\section*{Appendix: Vapour-transport plateau of water-assisted debonding}

\subsection*{Premises and conventions}

Two identical, isotropic, linearly elastic plates are joined along a plane. A straight crack runs along this plane under symmetric opening load, and water vapour enters through the open crack behind the tip. The distance $x$ is measured from the tip back into the open crack, and $g(x)$ is the full separation of the two faces. All rates are taken per unit width of the crack front. The derivation rests on the following premises.

\begin{enumerate}
\item The energy release rate $G$ and the crack speed $v$ are constant in time. The plane-strain modulus is $E'=E/(1-\nu^2)$, with $E$ Young's modulus and $\nu$ Poisson's ratio. The near-tip elastic field holds from the tip to a distance $x_2$.
\item Between $x_1$ and $x_2$ the vapour molecules collide with the faces and not with one another. Their diffusivity is $D=Aug$, where $u$ is the mean thermal speed and $A$ is a dimensionless constant set by the scattering at the faces. The temperature is uniform.
\item The vapour density $c(x)$ has the fixed value $c(x_2)=n$ at the outer end.
\item Water is consumed between the tip and the reaction distance $x_1<x_2$. The number of molecules consumed per unit of new crack area is $N$, where the area is that of the bond plane, counted once and not once for each face. Between $x_1$ and $x_2$ the faces neither take up nor release water.
\end{enumerate}

\subsection*{Opening behind the tip}

In the near-tip field with stress intensity factor $K$, the normal stress at a distance $r$ ahead of the tip is $K/\sqrt{2\pi r}$, and the opening behind the tip has the form $g=C\sqrt{x}$. The constant $C$ follows from the work needed to close a short piece of crack.

Let the tip advance by $\Delta$. A point that was at a distance $r<\Delta$ ahead of the old tip is then at a distance $\Delta-r$ behind the new one. Closing the piece again raises the stress there linearly from zero to $K/\sqrt{2\pi r}$ while the opening falls from $C\sqrt{\Delta-r}$ to zero. The work per unit area is half the product of the two, and its integral equals the energy $G\Delta$ released in the advance:
\begin{equation}
G\Delta=\frac12\int_0^{\Delta}\frac{K}{\sqrt{2\pi r}}\,C\sqrt{\Delta-r}\;dr .
\label{eq:closure}
\end{equation}
The substitution $r=\Delta\sin^2\varphi$ gives
\begin{equation}
\int_0^{\Delta}\sqrt{\frac{\Delta-r}{r}}\;dr
=2\Delta\int_0^{\pi/2}\cos^2\varphi\;d\varphi=\frac{\pi\Delta}{2},
\end{equation}
so that
\begin{equation}
G=\frac{\pi KC}{4\sqrt{2\pi}} .
\end{equation}
Irwin's relation for plane strain and pure opening load is $G=K^2/E'$. Solving for $C$ and squaring yields
\begin{equation}
C=\frac{4\sqrt{2\pi}\,G}{\pi K},\qquad
C^2=\frac{32G^2}{\pi K^2}=\frac{32G}{\pi E'} .
\end{equation}
The opening therefore obeys
\begin{equation}
g^2=ax,\qquad a=\frac{32G}{\pi E'} .
\label{eq:opening}
\end{equation}
The quantity $a$ is a length, because $G$ is an energy per area and $E'$ an energy per volume.

\subsection*{Vapour balance in the frame of the tip}

Let $X$ be a coordinate fixed in the plates, pointing from the tip into the open crack. The tip moves towards negative $X$ with speed $v$, and with a suitable origin of time $x=X+vt$. A strip of the crack of length $dX$ contains $cg\,dX$ molecules per unit width. The diffusive flow towards positive $X$ is $-gD\,\partial c/\partial X$. Since the faces exchange no water between $x_1$ and $x_2$, conservation of molecules reads
\begin{equation}
\frac{\partial (cg)}{\partial t}=\frac{\partial}{\partial X}\left(gD\,\frac{\partial c}{\partial X}\right).
\end{equation}
In the steady state $c$ and $g$ depend on $X$ and $t$ through $x$ alone. The time derivative at fixed $X$ is then $v\,d/dx$, and the derivative with respect to $X$ is $d/dx$:
\begin{equation}
v\,\frac{d(cg)}{dx}=\frac{d}{dx}\left(gD\,\frac{dc}{dx}\right).
\end{equation}
One integration shows that $gD\,dc/dx-vcg$ has the same value at every $x$ between $x_1$ and $x_2$. This value is the number of molecules that cross a section moving with the tip, per unit time and towards the tip. The content of the zone between the tip and $x_1$ is steady, so the inflow at $x_1$ equals the consumption. The crack creates the area $v$ per unit time and unit width, and the consumption is $Nv$. Hence
\begin{equation}
gD\,\frac{dc}{dx}=v\,(N+cg).
\label{eq:balance}
\end{equation}
The term $Nv$ feeds the reaction. The term $vcg$ fills the section of the crack that opens as the tip moves on.

With $D=Aug$ and equation~(\ref{eq:opening}), the product of opening and diffusivity is linear in $x$:
\begin{equation}
gD=Aug^2=Bx,\qquad B=Aua=\frac{32AuG}{\pi E'} .
\label{eq:B}
\end{equation}
One factor $g$ comes from the cross-section of the channel and the other from the free path between the faces. Introducing $y=\ln(x/x_1)$, for which $x\,d/dx=d/dy$, turns equation~(\ref{eq:balance}) into
\begin{equation}
B\,\frac{dc}{dy}=v\,(N+cg).
\label{eq:log}
\end{equation}

\subsection*{The supply limit}

Let $c_1=c(x_1)$ and $\Lambda=\ln(x_2/x_1)$. Integrating equation~(\ref{eq:log}) from $y=0$ to $y=\Lambda$ gives
\begin{equation}
B(n-c_1)=v\int_0^{\Lambda}(N+cg)\,dy .
\label{eq:integral}
\end{equation}
A density cannot be negative, so $c_1\ge 0$ and $c\ge 0$. The left side is then at most $Bn$, and the right side is at least $vN\Lambda$. It follows that
\begin{equation}
v\le v_{\mathrm s},\qquad
v_{\mathrm s}=\frac{Bn}{N\Lambda}
=\frac{32\,A\,u\,n\,G}{\pi E'N\ln(x_2/x_1)} .
\label{eq:result}
\end{equation}
This is the vapour-transport limit of the crack speed. The bound holds for every reaction law, because the law did not enter the argument.

The distance between the bound and the speed at complete depletion, $c_1=0$, also follows from equation~(\ref{eq:integral}). By equation~(\ref{eq:log}) the density rises with $x$, and by equation~(\ref{eq:opening}) so does the opening. Therefore $cg\le ng_2$ with $g_2=g(x_2)$, and the integral is at most $N\Lambda(1+\varepsilon)$, where
\begin{equation}
\varepsilon=\frac{ng_2}{N} .
\end{equation}
At complete depletion the speed thus satisfies
\begin{equation}
\frac{v_{\mathrm s}}{1+\varepsilon}\le v\le v_{\mathrm s} .
\label{eq:bounds}
\end{equation}
For $\varepsilon\ll1$ the crack runs at $v_{\mathrm s}$ to within the relative amount $\varepsilon$. This condition is a further premise of all that follows, and the term $cg$ is dropped beside $N$.

Equation~(\ref{eq:log}) then has a constant right side, and the density at complete depletion is
\begin{equation}
c(x)=n\,\frac{\ln(x/x_1)}{\ln(x_2/x_1)} .
\label{eq:profile}
\end{equation}
Half of the outer density is reached at the geometric mean $\sqrt{x_1x_2}$. Each factor by which $x$ grows adds the same density difference, so equal ratios of distance contribute equally to the transport resistance.

\subsection*{Approach to the limit and meaning of the plateau}

To connect the transport limit with the reaction, let the reaction be of first order in the vapour density at $x_1$:
\begin{equation}
v=\kappa(G)\,c_1 .
\label{eq:reaction}
\end{equation}
With $cg$ dropped, equation~(\ref{eq:integral}) becomes $B(n-c_1)=vN\Lambda$, or
\begin{equation}
c_1=n\left(1-\frac{v}{v_{\mathrm s}}\right).
\end{equation}
Inserting this into equation~(\ref{eq:reaction}) and solving for $v$ gives
\begin{equation}
\frac1v=\frac{1}{\kappa n}+\frac{1}{v_{\mathrm s}} .
\label{eq:series}
\end{equation}
The reaction and the supply act in series. For $\kappa n\ll v_{\mathrm s}$ the speed is $\kappa n$, and for $\kappa n\gg v_{\mathrm s}$ it is $v_{\mathrm s}$.

$\kappa n/v_{\mathrm s}$, the ratio of the reaction speed to the supply limit, is varied in the figure, which shows $v/v_{\mathrm s}$ from equation~(\ref{eq:series}) together with the smaller of the two limiting speeds; in this scaled form no other parameter enters. The crack speed follows the reaction at small ratios and levels off at the supply limit at large ones. It lies furthest below the limiting speeds where they meet, at half their common value.

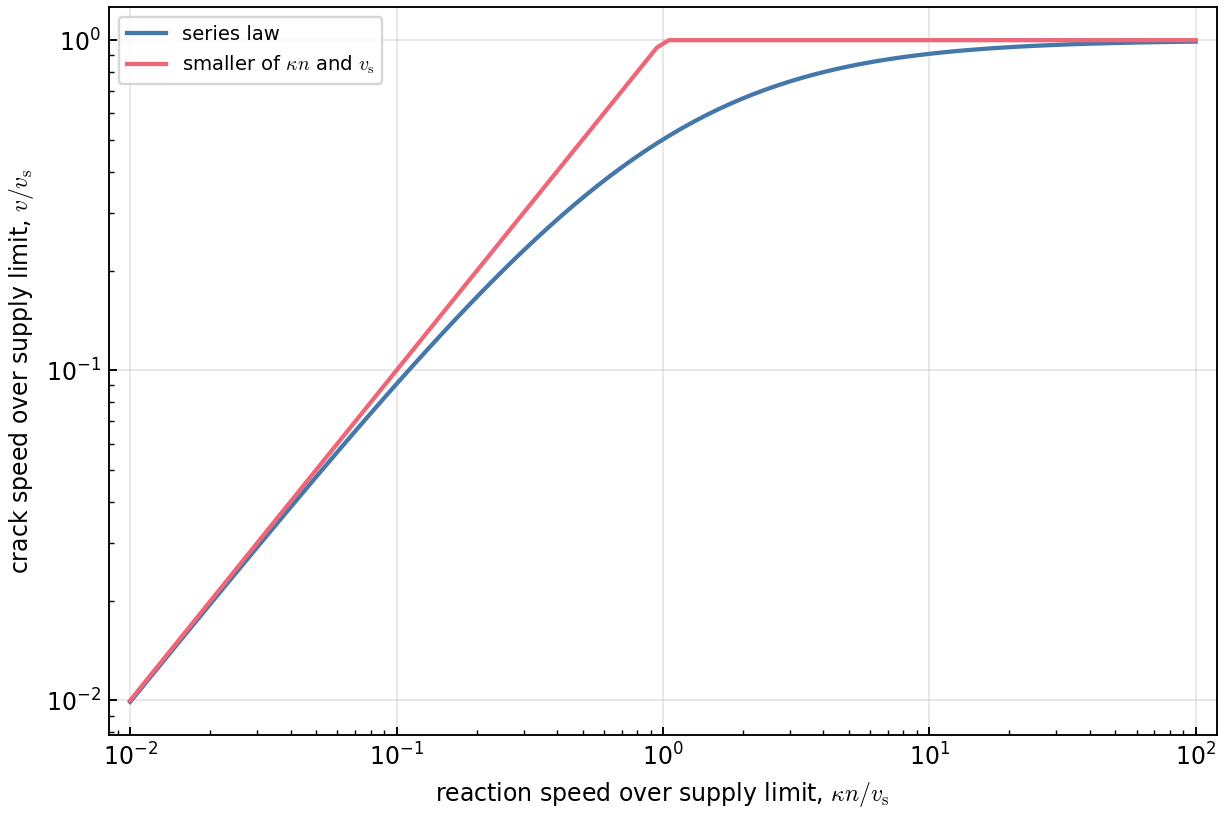

The slope of the speed curve on logarithmic axes shows in which sense the second branch is a plateau. Let $s=d\ln\kappa/d\ln G$, and let $x_1$, $x_2$, $n$, $N$, $A$ and $u$ stay fixed as $G$ changes. Then $v_{\mathrm s}$ is proportional to $G$, and differentiating equation~(\ref{eq:series}) gives
\begin{equation}
\frac{d\ln v}{d\ln G}=\theta s+(1-\theta),\qquad
\theta=\frac{v}{\kappa n}=\frac{c_1}{n} .
\label{eq:slope}
\end{equation}
The slope falls from $s$ to 1 as the vapour at $x_1$ is depleted, provided that $s>1$ is held fixed. The plateau is level with respect to the reaction constant $\kappa$. With respect to $G$ it rises linearly, because a larger $G$ opens the channel wider.

The linear law depends on how the two distances are fixed. If both are defined by fixed openings $g_1$ and $g_2$, equation~(\ref{eq:opening}) gives $x_2/x_1=(g_2/g_1)^2$. This ratio is independent of $G$, and the slope remains 1. If $x_1$ is a fixed distance and $x_2$ is the place where the opening reaches a fixed $g_2$, then $x_2=g_2^2/a$ is inversely proportional to $G$. In that case $d\Lambda/d\ln G=-1$, and
\begin{equation}
\frac{d\ln v_{\mathrm s}}{d\ln G}=1+\frac1\Lambda .
\label{eq:mixed}
\end{equation}

\subsection*{Dependence on pressure and temperature}

Let the vapour at $x_2$ be an ideal gas of pressure $p$ and temperature $T$, with molecules of mass $m$. Then
\begin{equation}
n=\frac{p}{k_{\mathrm B}T},\qquad
u=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},\qquad
un=p\,\sqrt{\frac{8}{\pi mk_{\mathrm B}T}} ,
\end{equation}
where $u$ is the mean of the Maxwell speed distribution. Equation~(\ref{eq:result}) takes the form
\begin{equation}
v_{\mathrm s}=\frac{32\,A\,p\,G}{\pi E'N\ln(x_2/x_1)}\,
\sqrt{\frac{8}{\pi mk_{\mathrm B}T}} .
\label{eq:pressure}
\end{equation}
With the other parameters fixed, the limiting speed is proportional to $p$ and to $T^{-1/2}$.

For fixed $x_1$ and $x_2$, a straight line of $v_{\mathrm s}$ against $pG$ at one temperature has the slope
\begin{equation}
\frac{v_{\mathrm s}}{pG}=\frac{32}{\pi E'}\,
\sqrt{\frac{8}{\pi mk_{\mathrm B}T}}\;\frac{A}{N\Lambda} .
\end{equation}
When $E'$, $m$ and $T$ are known, this slope determines the combination $A/(N\Lambda)$. It does not determine $A$, $N$ and $\Lambda$ separately, since any change of the three that preserves the combination preserves the line.

\subsection*{Illustration: a fused silica pair in low-pressure water vapour}

A model fused silica pair is held at 300 K in water vapour of 100 Pa and loaded with $G=$ 1 J\,m$^{-2}$. The molecular mass is 18.015 amu. The model uses an assumed modulus $E'=$ 75 GPa, an assumed transport constant $A=$ 0.5 and an assumed consumption $N=$ 5 nm$^{-2}$. The reaction distance is assumed to be $x_1=$ 5 nm, and the outer distance, at which the density equals that of the surrounding vapour, is assumed to be $x_2=$ 10000 nm.

Equation~(\ref{eq:opening}) gives $a=$ 0.136 nm. The opening is 0.824 nm at $x_1$ and 36.9 nm at $x_2$. The gas relations give $u=$ 594 m\,s$^{-1}$ and $n=$ 2.41 × 10²² m$^{-3}$, and the logarithm is $\Lambda=$ 7.60.

Two premises can be checked within the model. For hard spheres with an assumed collision diameter $d=$ 0.4 nm, the mean free path in the gas is
\begin{equation}
\ell=\frac{k_{\mathrm B}T}{\sqrt2\,\pi d^2p} ,
\end{equation}
which equals 5.83 × 10⁴ nm. It is more than 100 times the opening at $x_2$, so collisions with the faces set the free path across the channel. The ratio of carried to consumed vapour is $\varepsilon=$ 1.8 × 10⁻⁴, which is below one thousandth, so equation~(\ref{eq:bounds}) places the speed at complete depletion within that fraction of $v_{\mathrm s}$.

Equation~(\ref{eq:B}) gives $B=$ 4.03 × 10⁻⁸ m$^2$\,s$^{-1}$, and equation~(\ref{eq:result}) gives
\begin{equation}
v_{\mathrm s}=\frac{Bn}{N\Lambda} ,
\end{equation}
with the value 2.56 × 10⁻⁵ m\,s$^{-1}$. At complete depletion, half of the outer vapour density is reached at 224 nm from the tip. Moving the outer distance to $10x_2$, with the near-tip opening and the density $n$ carried over to that distance, multiplies the limiting speed by $\Lambda/(\Lambda+\ln10)=$ 0.767. Under the assumed parameters, the model pair therefore cannot debond faster than 2.56 × 10⁻⁵ m\,s$^{-1}$ at this load and pressure, however fast the bond-breaking reaction is.